# Sensitivity of optical transitions to a variation of the fine-structure constant

The sensitivity of a spectral line to the fine-structure constant $\alpha$ is $K=d\ln\omega/d\ln\alpha$, where $\omega$ is the frequency of the line in atomic units. We obtain $K$ in three stages. The Dirac equation gives a relativistic phase shift near the nucleus, the phase shift gives a level shift, and the difference of two level shifts gives $K$. At each **Predict**, write down an answer before you read on.

## 1. Conventions and premises

We use atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. The speed of light is then $1/\alpha$, the unit of energy is the hartree $E_h=m_ec^2\alpha^2$, and the angular frequency of a line equals its transition energy. The reference value of $\alpha$ is $\alpha_0$, with $1/\alpha_0=$ 137.036.

An orbital energy $E$ excludes the rest energy and is negative for a bound electron. An orbital has orbital angular momentum $l$ and total angular momentum $j$. Its Dirac quantum number is $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. In both cases

$$|\kappa|=j+\tfrac12,\qquad \kappa(\kappa+1)=l(l+1).$$

A transition frequency is the upper energy minus the lower one, and an arrow points from the lower state to the upper.

The results hold under six premises.

1. **Hamiltonian.** The nucleus is a fixed point charge $Z$ with $Z\alpha<1$. The electrons interact through the Coulomb force, with no external fields and no radiative corrections. Each valence electron obeys the Dirac equation in a central potential $V(r)$, which may differ from orbital to orbital.
2. **Order.** Energies are kept to first order in $\alpha^2$.
3. **Inner region.** For $r<r_m$ the nucleus is unscreened, $V=-Z/r$, and $E$ is dropped beside $V$. This region is wide enough that $\sqrt{8Zr_m}\gg\kappa^2$.
4. **Outer region.** For $r>r_m$ the motion is nonrelativistic and semiclassical. From a core radius $r_c>r_m$ to beyond the outer turning point, $V=-Z_a/r$ with an effective charge $Z_a$. The effective quantum number $\nu$, defined by $E=-Z_a^2/2\nu^2$, exceeds $l+\tfrac12$. The extra phase due to the core is independent of $E$.
5. **Core response.** Relativity also changes the core orbitals, and with them $V$. This effect is described by one constant $C$, defined in Section 6 and taken to be the same for all valence orbitals and all $Z$.
6. **Many-electron states.** The energy of a state is the sum of its occupied valence orbital energies plus a term $U$. This term holds the remaining electrostatic energy of the open shells and is independent of $\alpha$ in atomic units.

## 2. Where α enters

Write the large and small radial components of the orbital, each multiplied by $r$, as $P$ and $\alpha S$. With a prime for $d/dr$, the radial Dirac equations are

$$P'+\frac{\kappa}{r}P=\left[2+\alpha^2(E-V)\right]S,\qquad S'-\frac{\kappa}{r}S=-(E-V)P. \tag{1}$$

> **Predict.** Delete the term in $\alpha^2$. What equation remains, and what value of $K$ does it give?

Without that term, the first equation gives $S=\tfrac12(P'+\kappa P/r)$. Insert this in the second. The two terms in $P'/r$ cancel, and $\kappa(\kappa+1)=l(l+1)$ leaves

$$P''-\frac{l(l+1)}{r^2}P+2(E-V)P=0. \tag{2}$$

This is the radial Schrödinger equation. Neither it nor the Coulomb interaction contains $\alpha$ in atomic units, so a nonrelativistic frequency has $K=0$. A nonzero $K$ must come from the term $\alpha^2(E-V)$, acting on the valence electron or on the core.

In the inner region this term equals $Z\alpha^2/r$, which grows toward the nucleus. It contains the full charge $Z$, even when the electron sees a smaller charge $Z_a$ over the outer part of its orbit. We therefore solve the inner region first.

## 3. The solution near the nucleus

By premise 3, set $E=0$ and $V=-Z/r$ in (1). Multiply both equations by $r$ and introduce the operator $\theta=r\,d/dr$:

$$(\theta+\kappa)P=(2r+Z\alpha^2)S,\qquad (\theta-\kappa)S=-ZP. \tag{3}$$

> **Predict.** Eliminate $P$. The term in $\alpha^2$ will merge with one of the other terms. Which one?

Apply $\theta+\kappa$ to the second equation and use the first on the right-hand side:

$$(\theta^2-\kappa^2)S=-(2Zr+Z^2\alpha^2)S.$$

The relativistic term is a constant, so it merges with the centrifugal term $\kappa^2$:

$$\theta^2S+(2Zr-\gamma^2)S=0,\qquad \gamma=\sqrt{\kappa^2-(Z\alpha)^2}. \tag{4}$$

Since $\gamma<|\kappa|$, relativity lowers the centrifugal barrier in this equation. Premise 1 keeps $\gamma$ real.

Now substitute $x=\sqrt{8Zr}$. Then $\theta=\tfrac12x\,d/dx$ and $2Zr=x^2/4$. After multiplication by 4, equation (4) reads

$$\left(x\frac{d}{dx}\right)^2S+\left[x^2-(2\gamma)^2\right]S=0.$$

This is Bessel's equation of order $2\gamma$. As the boundary condition we take the solution that vanishes at the origin, where it behaves as $r^{\gamma}$. The normalization is free, so choose $S=ZJ_{2\gamma}(x)$. The second equation of (3) then gives

$$P=\kappa J_{2\gamma}(x)-\frac{x}{2}\frac{dJ_{2\gamma}}{dx}. \tag{5}$$

## 4. The relativistic phase shift

> **Predict.** At the edge of the inner region $P$ oscillates. Does the lower barrier advance or retard the oscillation? Is the effect larger for $j=\tfrac12$ or for $j=\tfrac72$?

At that edge $x\gg\kappa^2$ by premise 3, so we use the large-argument form

$$J_{2\gamma}(x)\simeq\sqrt{\frac{2}{\pi x}}\cos\left(x-\pi\gamma-\frac{\pi}{4}\right).$$

The first term of (5) has an amplitude proportional to $x^{-1/2}$ and the second an amplitude proportional to $x^{1/2}$. Keeping the leading power,

$$P\simeq\sqrt{\frac{x}{2\pi}}\,\sin\left(x-\pi\gamma-\frac{\pi}{4}\right). \tag{6}$$

At $\alpha=0$ we have $\gamma=|\kappa|$. The two values of $|\kappa|$ that belong to one $l>0$ differ by 1, so their phases differ by $\pi$. They give the same function up to a sign, as (2) requires.

For $\alpha\ne0$ the phase in (6) is ahead of its nonrelativistic value by $\pi(|\kappa|-\gamma)$. Call this advance $\pi\,\delta\mu$. Expanding the square root in (4) to first order in $\alpha^2$ gives

$$\delta\mu=|\kappa|-\sqrt{\kappa^2-(Z\alpha)^2}\simeq\frac{(Z\alpha)^2}{2|\kappa|}=\frac{(Z\alpha)^2}{2j+1}. \tag{7}$$

The phase is advanced, and to this order the advance for $j=\tfrac12$ is four times that for $j=\tfrac72$. It depends on the nuclear charge and on $j$, and contains neither $Z_a$ nor $\nu$.

Equation (6) already has the semiclassical form $p^{-1/2}\sin(\int p\,dr+\text{constant})$. Indeed, at large $x$ the local momentum is $p=\sqrt{2Z/r}$, whose integral is $x$, and $p^{-1/2}$ is proportional to $x^{1/2}$. Beyond $r_m$ the relativistic and nonrelativistic waves obey the same equation by premise 4. At a given energy, the offset $\pi\,\delta\mu$ is therefore carried unchanged to the outer turning point.

## 5. From phase to energy

> **Predict.** A bound state needs a fixed total phase between its turning points. If the inner region supplies more phase, does the level rise or fall?

The semiclassical quantization rule, with the Langer replacement of $l(l+1)$ by $L^2=(l+\tfrac12)^2$ and with the extra phase included, is

$$\int p\,dr+\pi\,\delta\mu=\pi\left(n_r+\tfrac12\right),\qquad p^2=2(E-V)-\frac{L^2}{r^2}. \tag{8}$$

The integral runs between the turning points, and $n_r$ is the number of radial nodes.

First evaluate it for the pure potential $-Z_a/r$. With $E=-Z_a^2/2\nu^2$, the momentum factorizes as

$$p=\frac{Z_a}{\nu}\,\frac{\sqrt{(r-r_-)(r_+-r)}}{r},\qquad r_++r_-=\frac{2\nu^2}{Z_a},\qquad r_+r_-=\frac{L^2\nu^2}{Z_a^2}.$$

The turning points $r_\pm$ are real and distinct because $\nu>L$. The standard integral

$$\int_{r_-}^{r_+}\frac{\sqrt{(r-r_-)(r_+-r)}}{r}\,dr=\pi\left[\frac{r_++r_-}{2}-\sqrt{r_+r_-}\right]$$

then gives $\int p\,dr=\pi(\nu-L)$.

The actual potential differs from $-Z_a/r$ inside the core. This adds a phase that we write as $\pi\mu$, which defines the quantum defect $\mu$. By premise 4 it does not depend on the energy. Equation (8) becomes

$$\nu-L+\mu+\delta\mu=n_r+\tfrac12,$$

and with the principal quantum number $n=n_r+l+1$ its solution is $n-\mu-\delta\mu$. From here on, $\nu=n-\mu$ denotes the nonrelativistic value and $E_n=-Z_a^2/2\nu^2$ the nonrelativistic energy. The relativistic level is

$$E=-\frac{Z_a^2}{2(\nu-\delta\mu)^2}\simeq E_n\left(1+\frac{2\,\delta\mu}{\nu}\right).$$

Inserting (7) gives the direct relativistic shift

$$\Delta_{\rm dir}=E_n\,\frac{(Z\alpha)^2}{\nu}\,\frac{1}{j+\tfrac12}. \tag{9}$$

Because $E_n<0$, the level falls. The inner region supplies more phase, so the outer region must supply less, and it does so at a lower energy.

> **Predict.** For a one-electron ion, $Z_a=Z$ and $\nu=n$. In what limit should (9) agree with the Dirac spectrum of that ion?

The Dirac energies in the potential $-Z/r$ are given by the Sommerfeld formula, which contains the unexpanded $\delta\mu$ of (7):

$$E=\frac{1}{\alpha^2}\left[(1+y)^{-1/2}-1\right],\qquad y=\frac{(Z\alpha)^2}{(n-\delta\mu)^2}.$$

Use $(1+y)^{-1/2}-1\simeq-y/2+3y^2/8$. To first order in $\alpha^2$,

$$E-E_n=E_n\,\frac{(Z\alpha)^2}{n}\left[\frac{1}{j+\tfrac12}-\frac{3}{4n}\right].$$

The first term is (9). The second has the relative size $3(j+\tfrac12)/4n$, which tends to zero as $n\to\infty$ at fixed $j$. This is the limit $E\to0$ that premise 3 takes in the inner region, so the two results agree where they should.

## 6. The response of the core

The core electrons obey (1) as well. Their charge density changes at order $\alpha^2$, and so the valence electron sees a change $\delta V$ of its potential, also of order $\alpha^2$. First-order perturbation theory adds the expectation value $\langle\delta V\rangle$ to its energy. Define the dimensionless number $C$ by

$$\langle\delta V\rangle=C\,|E_n|\,\frac{(Z\alpha)^2}{\nu}.$$

Both sides are proportional to $\alpha^2$, so $C$ is independent of $\alpha$. A positive $C$ means that the change is repulsive on average, as it is when the core screens the nucleus more strongly. Premise 5 gives $C$ one value for all orbitals. We assume $\tfrac12<C<1$, and the numerical model will use the assumed value $C=$ 0.6.

Adding $\langle\delta V\rangle$ to (9), with $|E_n|=-E_n$, gives the **valence shift**

$$\boxed{\Delta=E_n\,\frac{(Z\alpha)^2}{\nu}\left[\frac{1}{j+\tfrac12}-C\right].} \tag{10}$$

> **Predict.** With $\tfrac12<C<1$, which orbitals move down as $\alpha$ increases, and which move up?

For $j=\tfrac12$ the bracket is $1-C>0$, so $s_{1/2}$ and $p_{1/2}$ orbitals move down. For $j\ge\tfrac32$ the bracket is at most $\tfrac12-C<0$. The core response then outweighs the direct shift, and $p_{3/2}$, $d$ and $f$ orbitals move up.

## 7. The coefficients q and K

Let a transition change the occupation of orbital $i$ by $\delta N_i$. By premise 6 its frequency is

$$\omega=\omega_{\rm nr}+\sum_i\delta N_i\,\Delta_i(\alpha),$$

where $\omega_{\rm nr}$ collects the nonrelativistic orbital energies and the difference of the terms $U$. It is independent of $\alpha$.

> **Predict.** Every $\Delta_i$ is proportional to $\alpha^2$. Express $\omega$ through its value $\omega_0$ at $\alpha_0$ and one further constant, then find $K$.

Since $\Delta_i(\alpha)=\Delta_i(\alpha_0)(\alpha/\alpha_0)^2$, define

$$q=\sum_i\delta N_i\,\Delta_i(\alpha_0). \tag{11}$$

Then $\omega=\omega_{\rm nr}+q(\alpha/\alpha_0)^2$ and $\omega_0=\omega_{\rm nr}+q$. Eliminating $\omega_{\rm nr}$,

$$\boxed{\omega=\omega_0+q\left[\left(\frac{\alpha}{\alpha_0}\right)^2-1\right].} \tag{12}$$

Differentiation gives $\alpha\,d\omega/d\alpha=2q(\alpha/\alpha_0)^2$. Divide by $\omega$ and set $\alpha=\alpha_0$:

$$\boxed{K=\frac{d\ln\omega}{d\ln\alpha}=\frac{2q}{\omega_0}.} \tag{13}$$

Thus $K$ is twice the ratio of the relativistic part of the frequency to the whole. A fine-structure interval with $\omega_{\rm nr}=0$ has $\omega_0=q$ and hence $K=2$.

> **Predict.** Suppose energies are measured in units of $m_ec^2$ instead of hartrees. Does $K$ change? Does the sensitivity of a ratio of two frequencies change?

In the new unit the transition energy is $\alpha^2\omega$, and its logarithmic derivative is $K+2$. A single $K$ therefore depends on the unit, and (13) is the value in atomic units. In the ratio $\rho=\omega/\omega_r$ to a reference line of frequency $\omega_r$ and sensitivity $K_r$, the unit cancels. For a small fractional change $\epsilon=(\alpha-\alpha_0)/\alpha_0$, to first order,

$$\frac{\delta\rho}{\rho}=(K-K_r)\,\epsilon. \tag{14}$$

A ratio responds at this order when the two lines have different $K$.

## 8. Size and sign of q

Introduce the positive weight $w=|E_n|/\nu=Z_a^2/2\nu^3$. For one electron moved from orbital 1 to orbital 2, equations (10) and (11) give

$$q=(Z\alpha_0)^2\left[w_2\left(C-\frac{1}{j_2+\frac12}\right)-w_1\left(C-\frac{1}{j_1+\frac12}\right)\right]. \tag{15}$$

At fixed weights and fixed $C$, the magnitude of $q$ grows as $Z^2$.

> **Predict.** Find the sign of $q$ for an $s\to p$ line, for an $s\to d$ line, and for a line that opens a hole in an $f$ shell by moving an electron into an $s$ orbital.

Insert the values of $j$ in (15) and use $\tfrac12<C<1$:

| Line | $q/(Z\alpha_0)^2$ | Sign |
|---|---|---|
| $s_{1/2}\to p_{1/2}$ | $(1-C)(w_s-w_p)$ | positive if $w_p<w_s$ |
| $s_{1/2}\to p_{3/2}$ | $(1-C)w_s+(C-\frac12)w_p$ | positive |
| $s_{1/2}\to d_{3/2}$ | $(1-C)w_s+(C-\frac12)w_d$ | positive |
| $d_{5/2}\to s_{1/2}$ | $-(1-C)w_s-(C-\frac13)w_d$ | negative |
| $f_{7/2}\to s_{1/2}$ | $-(1-C)w_s-(C-\frac14)w_f$ | negative |
| $f_{7/2}\to d_{3/2}$ | $(C-\frac12)w_d-(C-\frac14)w_f$ | negative if $w_f\ge w_d$ |

The condition in the first row is met when the two orbitals share $Z_a$ and the $p$ orbital is less bound, because it then has the larger $\nu$.

The $s\to p_{3/2}$ and $s\to d$ lines have positive $q$, because they move an electron from an orbital that sinks as $\alpha$ grows to one that rises. In the $s\to p_{1/2}$ line both orbitals sink, and $q$ is positive if $w_p<w_s$. Lines that open a $d$ or $f$ hole and fill an $s$ orbital have negative $q$, because they move an electron from a rising orbital to a sinking one. Since $\omega_0>0$, $K$ has the sign of $q$. For two lines of opposite sign, the magnitudes of their sensitivities add in (14).

## 9. Near degeneracy

> **Predict.** Two states of different configurations lie very close together. Must $q$ become small along with $\omega_0$?

It need not. The coefficient $q$ is fixed by the orbital shifts in (11), while $\omega_0=\omega_{\rm nr}+q$ also contains the nonrelativistic energies and the terms $U$. If $\omega_{\rm nr}$ nearly cancels $q$, the gap is small while $q$ is unchanged. Equation (13) then gives $|K|\gg1$, growing as $1/\omega_0$.

The cancellation holds at one value of $\alpha$ and is undone when $\alpha$ moves. Setting $\omega=0$ in (12), the two levels cross at $\alpha_c$, where

$$\frac{\alpha_c}{\alpha_0}=\sqrt{1-\frac{2}{K}}\simeq1-\frac{1}{K}\qquad(|K|\gg1). \tag{16}$$

A large $|K|$ thus means that a level crossing lies a fractional distance of about $1/|K|$ from $\alpha_0$.

> **Predict.** If the gap is halved at fixed $q$, the sensitivity $K$ doubles. Does the shift of the frequency double too?

From (12), to first order in $\epsilon$,

$$\delta\omega=2q\,\epsilon. \tag{17}$$

This contains no $\omega_0$, so the shift stays the same. Near degeneracy amplifies the fractional change $\delta\omega/\omega_0=K\epsilon$ by reducing its denominator. A given $\epsilon$ can then be resolved with a lower fractional precision, while the required absolute precision is still set by $q$.

> **Predict.** Now go beyond premise 6 and let a matrix element $W$ couple the two states. Can $|K|$ still grow without bound?

Take $W$ real and independent of $\alpha$. Let the uncoupled gap $D$ follow (12), with the value $D_0$ at $\alpha_0$. Measured from the first uncoupled level, the Hamiltonian and the separation $\Omega$ of its eigenvalues are

$$H=\begin{pmatrix}0&W\\W&D\end{pmatrix},\qquad \Omega=\sqrt{D^2+4W^2}.$$

Then $d\ln\Omega=D\,dD/\Omega^2$, and $dD/d\ln\alpha=2q$ at $\alpha_0$. The sensitivity of the coupled pair is

$$K_W=\frac{2qD_0}{D_0^2+4W^2},\qquad |K_W|\le\frac{|q|}{2|W|}. \tag{18}$$

The bound follows from $D_0^2+4W^2\ge4|D_0W|$ and is reached at $|D_0|=2|W|$. Coupling therefore caps the amplification, and at $D_0=0$ the sensitivity vanishes.

The Hamiltonian of premise 1 commutes with spatial inversion, so $W=0$ between states of opposite parity. A configuration has parity $(-1)^{\sum l}$, and moving one electron from an $f$ orbital to a $d$ orbital reverses it. For such a pair, (13) applies without the cap.

The uncoupled gap $D_0$ is varied in the figure, which shows $|K_W|$ from (18) at fixed $q=$ −0.00918 hartree, the value for the model pair of Section 10. Without coupling the sensitivity keeps growing as $1/D_0$ when the gap closes. With the illustrative couplings $W/h=$ 10 MHz and 1000 MHz it follows the same line at large gaps, reaches the cap $|q|/2|W|$ at $D_0=2|W|$, and falls in proportion to $D_0$ at small gaps.

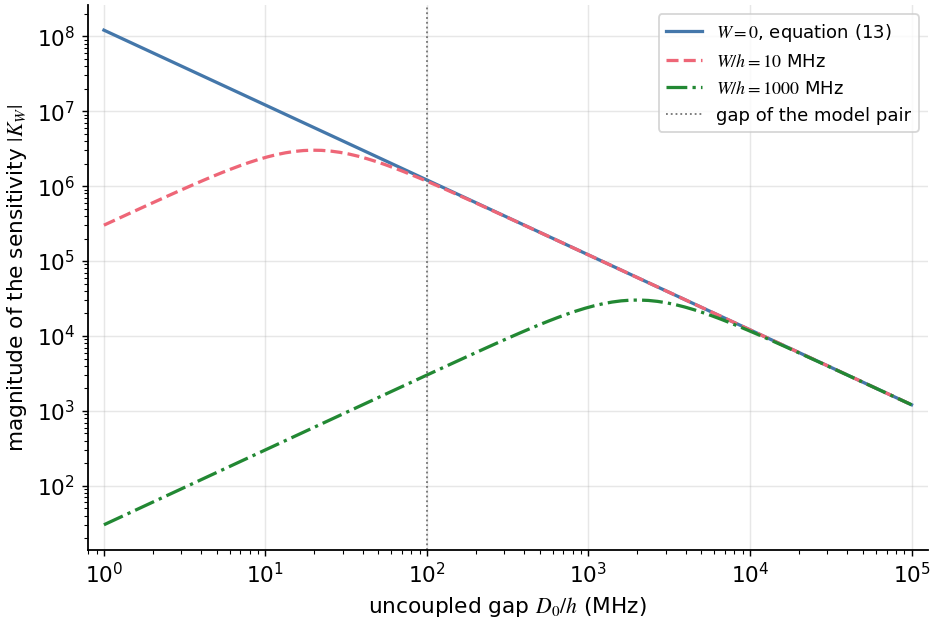

## 10. Numerical illustration: a model dysprosium pair

Take a model atom with the nuclear charge of dysprosium, $Z=$ 66, so that $(Z\alpha_0)^2=$ 0.232. It has three valence orbitals, $s_{1/2}$, $d_{3/2}$ and $f_{7/2}$, for which premises 1 to 6 are adopted as part of the model. Their effective charges and effective quantum numbers, listed below, are assumed parameters, as is $C=$ 0.6. All results in this section belong to this model and are not data on real dysprosium.

Each orbital satisfies $\nu>l+\tfrac12$. The energies follow from $E_n=-Z_a^2/2\nu^2$ and the shifts from (10).

| Orbital | $Z_a$ (assumed) | $\nu$ (assumed) | $E_n$ (hartree) | $\Delta$ (hartree) | $\Delta$ (cm⁻¹) |
|---|---|---|---|---|---|
| $s_{1/2}$ | 1 | 1.5 | −0.222 | −0.0137 | -3017 |
| $d_{3/2}$ | 1.5 | 3 | −0.125 | 9.67 × 10⁻⁴ | 212 |
| $f_{7/2}$ | 4 | 4 | −0.500 | 0.0101 | 2227 |

The near-degenerate pair consists of a lower state A and an upper state B, obtained from A by moving one electron from $f_{7/2}$ to $d_{3/2}$. The two have opposite parity and do not mix. We assume a gap of 100 MHz, which is $\omega_0=$ 1.52 × 10⁻⁸ hartree. This fixes the remaining parameter of the pair at $U_B-U_A=$ −0.366 hartree.

The reference is the optical line $s_{1/2}\to d_{3/2}$ of the same model, with $U$ assumed equal in its two states.

> **Predict.** Use the table to find the sign of $q$ for the pair and for the reference line. Which has the larger $|q|$, and which the larger $|K|$?

For the reference line, (11) gives $q_r=\Delta_d-\Delta_s=$ 0.0147 hartree, or 3229 cm⁻¹. Its frequency is $\omega_r=E_d-E_s+q_r=$ 0.112 hartree, and (13) gives $K_r=$ 0.263.

For the pair, $q=\Delta_d-\Delta_f=$ −0.00918 hartree, or -2015 cm⁻¹. It is negative, as the last row of the sign table requires when $w_f>w_d$. Equation (13) gives

$K=2q/\omega_0=$ −1.21 × 10⁶.

The pair has the smaller $|q|$, yet its $|K|$ exceeds that of the reference line by a factor of 4.60 × 10⁶. The whole gain comes from the small gap. By (16), states A and B would cross if $\alpha$ increased by the fraction 8.28 × 10⁻⁷.

Finally, let $\alpha$ increase by the fraction $\epsilon=$ 10⁻¹⁵. By (17), with hartrees converted at the reference value of $E_h/h$, the gap of the pair changes by −0.121 Hz and the reference line by 0.194 Hz. These shifts have opposite signs and lie within a factor of two of each other in magnitude. As fractions of the two frequencies they are −1.21 × 10⁻⁹ and 2.63 × 10⁻¹⁶. By (14), the ratio of the pair frequency to the reference frequency changes by the fraction −1.21 × 10⁻⁹.